# Mean stress in an oxide that relaxes while it grows

A film grows at constant rate $v$. Each new layer forms at stress $s_0$ and then relaxes with time constant $\tau$. After growth time $t$, the film force per unit width $F$ and the thickness-averaged stress $\bar\sigma$ are

$$F(t)=s_0v\tau\left(1-e^{-t/\tau}\right),\qquad \bar\sigma(t)=\frac{F(t)}{vt}=s_0\,\frac{\tau}{t}\left(1-e^{-t/\tau}\right).$$

The force saturates at $s_0v\tau$, while the mean stress tends to zero as $s_0\tau/t$. A model with two slabs gives both expressions without an integral over depth.

## Premises and conventions

- The film is a model of plasma-deposited silicon oxide with slow network relaxation. Its stress is equal-biaxial in the film plane, and tension is positive.
- The substrate is rigid and held flat at constant temperature, so the in-plane strain of a deposited layer stays fixed.
- At fixed strain every layer obeys $d\sigma/dt=-\sigma/\tau$, with the same $\tau$ at every depth and age.
- Thickness means as-deposited thickness, and $F$ is the stress integrated over it.

The numbers below use an assumed initial stress $s_0$ = 150 MPa, an assumed relaxation time $\tau$ = 1200 s and a chosen growth rate $v$ = 1 nm/s.

## Two slabs

Split the growth into two intervals of length $\Delta$ = 900 s. Each interval produces a slab of thickness $h=v\Delta$ = 900 nm. The state of the film is then two numbers, the forces per width $f_1$ (lower slab) and $f_2$ (upper slab).

**A growing slab.** In a time $dt$, new material adds $s_0v\,dt$ to the force, and the material already present loses $f\,dt/\tau$:

$$\frac{df}{dt}=s_0v-\frac{f}{\tau},\qquad f=0\ \text{at the start}.$$

With $q=e^{-\Delta/\tau}$, the force at the end of the interval is $s_0v\tau(1-q)$.

**A buried slab.** It receives no new material, so $df/dt=-f/\tau$. One further interval multiplies its force by $q$.

At $t=2\Delta$ the two forces are therefore

$$f_1=s_0v\tau(1-q)\,q,\qquad f_2=s_0v\tau(1-q).$$

Their sum and the mean stress are

$$F=s_0v\tau(1-q)(1+q)=s_0v\tau(1-q^2),\qquad \bar\sigma=\frac{F}{2h}=s_0\,\frac{\tau}{2\Delta}\,(1-q^2).$$

| Part | Force per width (N/m) | Mean stress (MPa) |
|---|---|---|
| Lower slab | 44.9 | 49.8 |
| Upper slab | 95.0 | 106 |
| Whole film | 140 | 77.7 |

## Comparison with the general statement

For continuous growth, the layer formed at time $t'$ has thickness $v\,dt'$ and has relaxed for a time $t-t'$. Hence

$$F(t)=\int_0^t s_0\,e^{-(t-t')/\tau}\,v\,dt'=s_0v\tau\left(1-e^{-t/\tau}\right).$$

At $t=2\Delta$ the exponential equals $q^2$, so the two-slab result and the general one are identical. Numerical integration over the layers gives 140 N/m, in agreement with the last row of the table.

The agreement does not depend on the number of slabs. For $N$ slabs, the geometric series gives

$$F=s_0v\tau(1-q)\sum_{k=0}^{N-1}q^k=s_0v\tau(1-q^N),$$

which is the general result at $t=N\Delta$.

## Saturation

As $N\to\infty$, $q^N\to0$ and the force approaches $s_0v\tau$ = 180 N/m. At this value the supply $s_0v$ equals the loss $F/\tau$. After two slabs the film has reached a fraction 0.777 of it.

The approach to saturation during continued growth is plotted as $F/(s_0v\tau)$, together with the mean stress $\bar\sigma/s_0$, against $t/\tau$; in these scaled variables the curves are the same for all constant $s_0$, $v$ and $\tau$. The force levels off while the mean stress keeps falling. The vertical line marks the end of the second slab, at $t/\tau$ = 1.5.

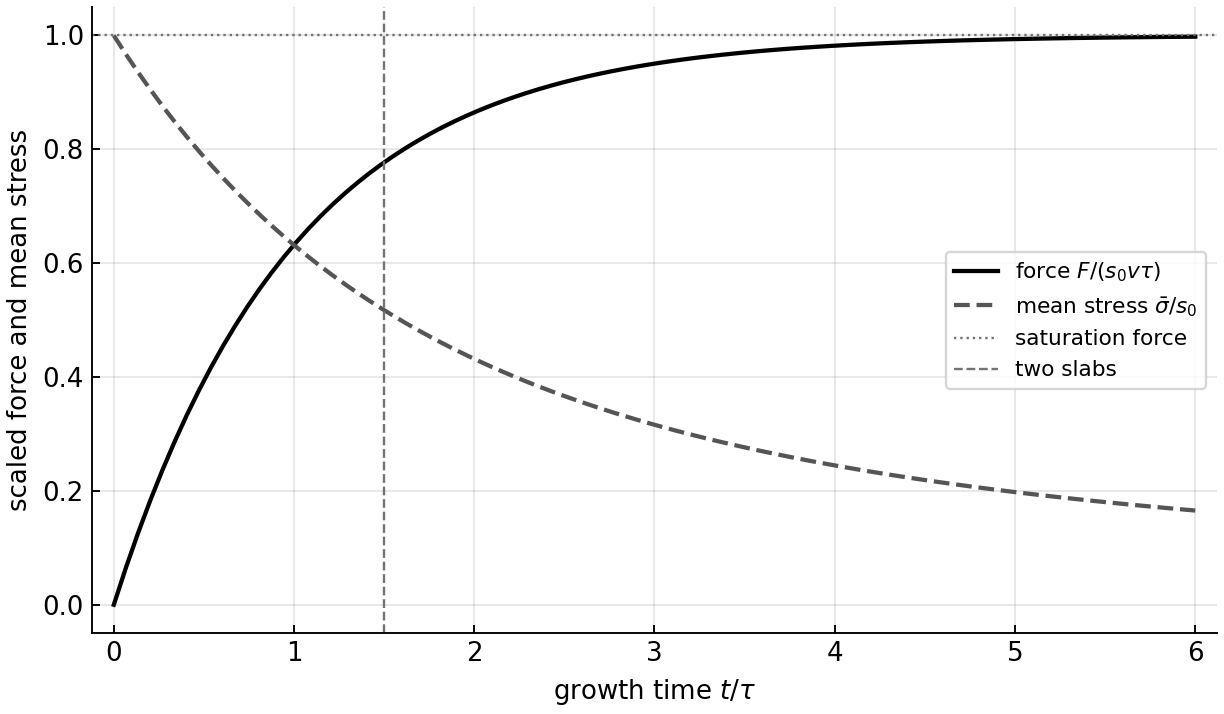

Saturation needs continued growth. If deposition stops at time $t_g$ and the other premises still hold, the supply term vanishes and $F(t)=F(t_g)\,e^{-(t-t_g)/\tau}$ for $t\ge t_g$.

## Two consequences for calculations

**Do not give a finished slab the stress $s_0$.** Its older layers have already relaxed during the interval. Setting each slab to $s_0$ on completion replaces $s_0v\tau(1-q)$ by $s_0v\Delta$, which multiplies the film force by

$$\frac{\Delta/\tau}{1-e^{-\Delta/\tau}}>1 .$$

Here the factor is 1.42. It is the same for every $N$, so adding more slabs of the same thickness does not remove the error. Shortening $\Delta$ reduces it, because the factor tends to 1 as $\Delta/\tau\to0$.

**At equal thickness, slower growth gives a smaller mean stress magnitude.** For final thickness $H=vt$, put $x=H/(v\tau)$. Then

$$\bar\sigma=s_0\,\frac{1-e^{-x}}{x},\qquad \frac{d}{dx}\,\frac{1-e^{-x}}{x}=\frac{(1+x)e^{-x}-1}{x^2}<0,$$

where the sign follows from $e^x>1+x$ for $x>0$. Halving $v$ at fixed $H$, $s_0$ and $\tau$ doubles $x$. For the film in the table, this lowers the mean stress from 77.7 MPa to 47.5 MPa.